Noise in a height map integrated from slopes: solution key

PROBLEM

A Shack-Hartmann sensor maps a wafer of diameter 200 mm on a square grid of 64 by 64 nodes. The pitch is 2.2 mm, so the grid's diagonal of 196 mm fits on the wafer. In the model, each link between neighbouring nodes has one reading of the mean surface slope along it. The readings have independent, zero-mean errors with an assumed standard deviation of 1 nm/mm. Slope times pitch gives a height difference, with error variance s² and s = 2.20 nm. Heights follow by unweighted least squares, and piston is removed by setting the grid mean to zero. Find the variance of the height error, averaged over the nodes.

Convention: N is the number of nodes per side, i and j run from 0 to N − 1, and ln is the natural logarithm.

WRONG ATTEMPT (the answer below is false)

(W1) Let e_a be the piston-free height error at node a. Since Σ e_a = 0, the sum of (e_a − e_b)² over all ordered pairs of the N² nodes is 2N² Σ e_a². The mean height variance is therefore half the pair average of Var(e_a − e_b).

(W2) The shortest path from node (i, j) to node (i′, j′) has ℓ = |i − i′| + |j − j′| links. Independent errors add in variance, so Var(e_a − e_b) = ℓ s².

(W3) The average of |i − i′| over all pairs is (N² − 1)/(3N), and the average of ℓ is twice that. Hence

mean variance = s² (N² − 1)/(3N) = 21.3 s²,

an rms height error of 10.2 nm. (Wrong.)

SYMPTOM

Apply W2 to neighbours. Each of the 2N(N − 1) links would have a fitted difference of variance s², giving a total of 8064 s².

Least squares, however, projects the readings orthogonally onto the differences that some height map can produce. These form a space of dimension N² − 1, because N² heights less one piston are free. Independent errors of equal variance, so projected, have total variance (N² − 1)s² = 4095 s². The two totals differ by (N − 1)² s², so W2 cannot hold on all links.

FAULTY LINE

The fault is W2. It gives the variance of raw readings summed along one path, whereas the least-squares height difference combines readings from the whole grid. By the Gauss-Markov theorem its variance is at most ℓ s², so W2 supplies an upper bound and W3 overestimates. W1 stands.

MENDED DERIVATION

Step 1: covariance. Write the readings as d = Dh + n, where each row of D takes one neighbour difference and n has covariance s² times the identity. The normal equations are Lh = Dᵀd with L = DᵀD. The grid is connected, so the null space of L consists of the constant maps. With piston removed, the error is e = L⁺Dᵀn, where L⁺ is the pseudoinverse, and

Cov(e) = s² L⁺DᵀD L⁺ = s² L⁺.

The mean variance is s² V(N), with V(N) = tr(L⁺)/N².

Step 2: eigenvalues. The eigenvectors of L are cos[πp(i + ½)/N] cos[πq(j + ½)/N], with p, q = 0, …, N − 1. They are even about the lines half a pitch outside the grid, which accounts for the missing links at the edges. The eigenvalues are λ_p + λ_q, where λ_p = 4 sin²θ_p and θ_p = πp/(2N). Thus

V(N) = (1/N²) Σ 1/(λ_p + λ_q), without p = q = 0.

Step 3: sum over q. The terms with p = 0 give (N² − 1)/(6N²), since Σ 1/sin²θ_q over q = 1, …, N − 1 is 2(N² − 1)/3.

For p ≥ 1 define μ_p > 0 by cosh μ_p = 1 + λ_p/2. Then sinh(μ_p/2) = sin θ_p and sinh μ_p = 2 sin θ_p √(1 + sin²θ_p). Use the expansion

1/(2 cosh μ − 2 cos x) = [1/(2 sinh μ)] Σ e^(−|k|μ) cos kx, k over all integers.

Summed over the 2N angles x = πq/N, it keeps the terms with k a multiple of 2N and gives N coth(Nμ)/sinh μ. The angles q and 2N − q contribute equally. The sum over q = 0, …, N − 1 is therefore half of this total plus half the difference between the q = 0 and q = N terms, which is 1/(2 sinh²μ). Hence

V(N) = (N² − 1)/(6N²) + Σ_{p=1}^{N−1} [ coth(Nμ_p)/(2N sinh μ_p) + 1/(2N² sinh²μ_p) ].

Step 4: large N. Split coth(Nμ) = 1 + 2/(e^(2Nμ) − 1). For fixed p, N sinh μ_p and Nμ_p both tend to πp. Because sin θ_p ≥ p/N, also N sinh μ_p ≥ 2p and Nμ_p ≥ 2p arsinh(1), so the limit may be taken term by term in parts (b) and (c):

(a) the p = 0 part tends to 1/6;
(b) the sum of 1/(2N² sinh²μ_p) tends to Σ 1/(2π²p²) = 1/12;
(c) the exponential part of coth gives (1/π) Σ 1/[p(e^(2πp) − 1)], p = 1, 2, ….

(d) The remaining sum is Σ 1/(2N sinh μ_p). Write 1/(2 sinh μ_p) = 1/(4θ_p) + g(θ_p), where g is continuous on [0, π/2] with g(0) = 0. The first piece is

(1/2π) Σ_{p=1}^{N−1} 1/p = (ln N + γ)/(2π) + a term tending to 0,

with γ Euler's constant. The second is a Riemann sum tending to (2/π) ∫ g dθ from 0 to π/2. Since −artanh[cos θ/√(1 + sin²θ)] is an antiderivative of 1/[sin θ √(1 + sin²θ)], this limit equals ln(2√2/π)/(2π).

Adding (a) to (d):

mean variance = s² [ ln N/(2π) + C + a term tending to 0 ],

C = 1/4 + [γ + ln(2√2/π)]/(2π) + (1/π) Σ_{p≥1} 1/[p(e^(2πp) − 1)] = 0.3258.

Doubling N at fixed s adds s² ln 2/(2π) to the mean variance in the limit of large N.

SIZE OF THE ERROR

For N = 64 the finite sum of step 3 gives V = 0.9849, and ln N/(2π) + C gives 0.9877.

Correct mean variance: 0.985 s²; rms height error 2.18 nm.
Wrong mean variance: 21.3 s²; rms height error 10.2 nm.

The slip overstates the variance by a factor of 21.7 and the rms error by a factor of 4.65. Both factors are independent of the assumed slope noise, since s cancels. For large N the variance factor grows as 2πN/(3 ln N).

The mean variance of the height error, in units of s², is plotted on logarithmic axes against the number N of nodes per side. The finite sum of step 3 lies below the large-N formula on small grids and merges with it as N grows, while the false result W3 lies above both and pulls steadily away.

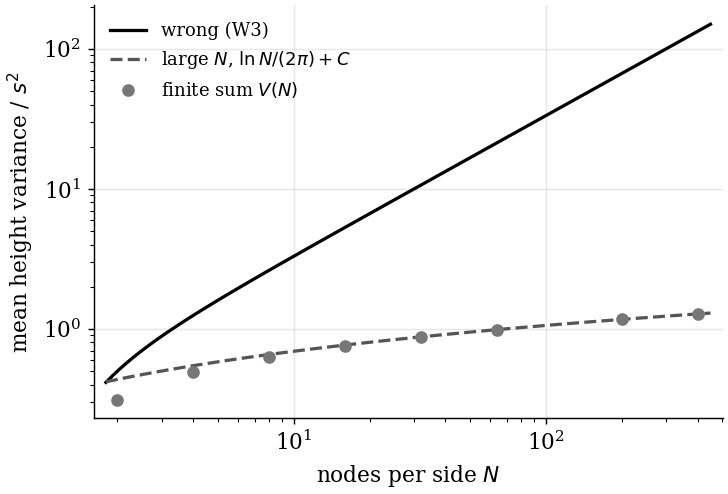

